## Ramp compensation in tailored pulse bias: response to a change

A metal substrate of area $A$ faces a hydrogen plasma and is biased through a blocking capacitor $C_b$. Let $C=C_b/A$ be the series capacitance per area and $C_s=\varepsilon_0/s$ that of the sheath, modelled as a gap of fixed width $s$. The generator voltage is $V$, the substrate potential $V_s$, and the plasma potential $V_p$ is constant. The sheath voltage is $U=V_p-V_s>0$.

During the negative pulse the following premises hold:

- No electrons reach the substrate, and stray capacitance is absent.
- The ion current density $J_i$ is constant, and the ions are singly charged.
- Ions cross the sheath without collisions, in a time set to zero, so each gains $E=eU$ at its moment of arrival.

### The result

The ion current supplies the charge on the substrate:

$$C\,\frac{d(V_s-V)}{dt}+C_s\,\frac{d(V_s-V_p)}{dt}=J_i .$$

With $dV_s/dt=-dU/dt$ this becomes

$$\frac{dU}{dt}=-\frac{J_i+C\,dV/dt}{C+C_s}.$$

A flat pulse, $dV/dt=0$, of length $T$ therefore lowers the ion energy by

$$\Delta E=\frac{eJ_iT}{C+C_s}.$$

The sheath voltage stays constant if

$$\frac{dV}{dt}=-\frac{J_i}{C}.$$

The sheath capacitance is missing from this slope because a constant sheath voltage draws no displacement current through $C_s$. The whole ion current then charges $C$, and the generator must fall as fast as the voltage across $C$ grows.

Let the pulse repeat with period $\tau$, with the same ion current throughout and a lower sheath voltage outside the ramp. A correct ramp then gives one narrow peak that holds the fraction $T/\tau$ of the ions.

### The question

The blocking capacitor has 2 nF. The following parameters are assumed: substrate area 700 cm², sheath width 10 mm, pulse length 2 µs, period 2.5 µs, and sheath voltage 300 V at the start of each pulse. The ions are H₃⁺. Their current follows from the Bohm flux for cold ions and Maxwellian electrons,

$$J_i=e\,n_s\sqrt{k_BT_e/M},$$

with an assumed sheath-edge density $n_s$ of 10⁹ cm⁻³ and an assumed $k_BT_e$ of 3 eV. The ion mass $M$ is taken as three hydrogen masses.

The ramp is set correctly for this case. One parameter is then changed while the slope of the ramp keeps its old value. The initial voltage step is readjusted so that the pulse again starts at the same $U$. How does the ion energy drift between the start and the end of the pulse if

1. the blocking capacitance is halved,
2. the blocking capacitance is doubled,
3. H⁺ replaces H₃⁺ at the same $n_s$, $T_e$ and $s$,
4. the sheath width is halved,
5. the pulse length is halved at the same period?

### Prediction by reasoning

**Change 1.** The smaller capacitor charges twice as fast, so the old ramp is too shallow. The energy falls.

**Change 2.** The larger capacitor charges half as fast, so the old ramp is too steep. The energy rises.

**Change 3.** The lighter ion has the higher Bohm speed and carries more current. The old ramp is too shallow, and the energy falls.

**Change 4.** The sheath capacitance doubles, but the required slope does not contain it. The energy does not drift.

**Change 5.** The required slope does not contain $T$ either. The energy does not drift, but the peak holds half as many ions.

### Calculation

Let $J_0$ and $C_0$ denote the original values, so that the old slope is $-J_0/C_0$. The energy at the end of the pulse minus that at its start is

$$\delta E=-\frac{eT}{C+C_s}\left(J_i-J_0\frac{C}{C_0}\right).$$

The original values are $J_0$ = 1.57 A/m², $C_0$ = 28.6 nF/m² and $C_s$ = 0.885 nF/m². The table also lists the drift $-\Delta E$ for a flat pulse.

| Change | Required slope (V/µs) | $-\Delta E$, flat pulse (eV) | $\delta E$, old ramp (eV) |
|---|---|---|---|
| none | −54.9 | −106 | 0 |
| 1. $C_b$ halved | −110 | −207 | −103 |
| 2. $C_b$ doubled | −27.4 | −54.0 | 54.0 |
| 3. H⁺ for H₃⁺ | −95.0 | −184 | −77.9 |
| 4. $s$ halved | −54.9 | −103 | 0 |
| 5. $T$ halved | −54.9 | −53.2 | 0 |

The signs agree with the prediction. The sizes follow from three special cases of the formula:

- **Halving:** $\delta E=-eJ_0T/(C_0+2C_s)$. The loss is nearly the full droop of a flat pulse in the original circuit.
- **Doubling:** $\delta E=+eJ_0T/(2C_0+C_s)$. Since $C_s<C_0$, this gain is smaller than the loss on halving.
- **Lighter ion:** the current grows by $\sqrt3$, so $\delta E=-(\sqrt3-1)\,\Delta E_0$, where $\Delta E_0$ is the original flat-pulse droop.

In changes 1 to 3 the peak widens into a plateau of width $|\delta E|$, evenly filled because $U$ drifts linearly at constant ion flux. It still holds the fraction 0.80 of the ions. In change 4 the peak keeps both its width and this weight. In change 5 it stays narrow, and its weight drops to 0.40.

The formula for $\delta E$ with the old ramp is plotted against the new blocking capacitance for both ions, at the original $A$, $n_s$ and $T_e$, with $s$ = 10 mm and $T$ = 2 µs. The H₃⁺ curve crosses zero at the original 2 nF and is steeper towards small capacitances, so halving costs more energy than doubling gains. The H⁺ curve lies lower throughout and reaches zero only at 3.46 nF, where the old slope again equals $-J_i/C$.

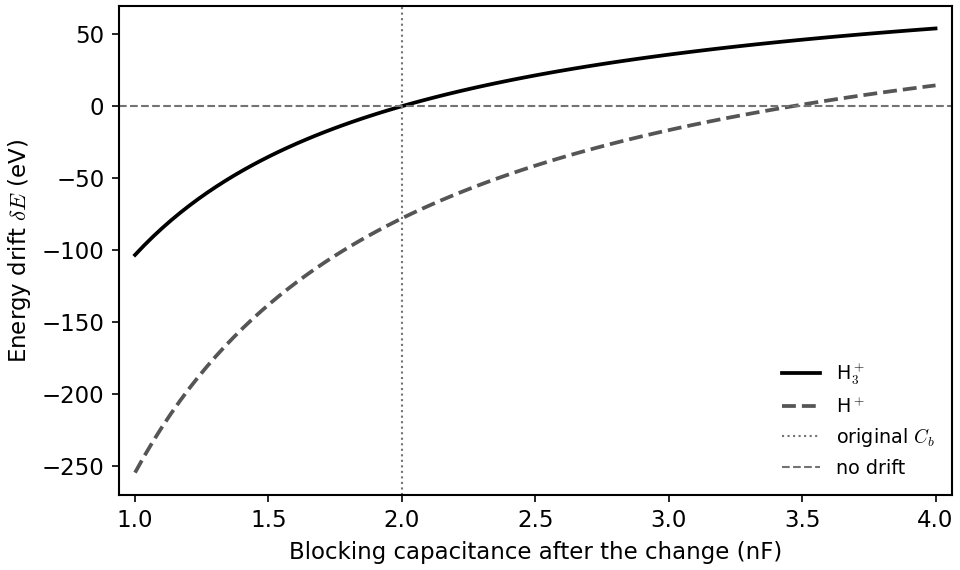

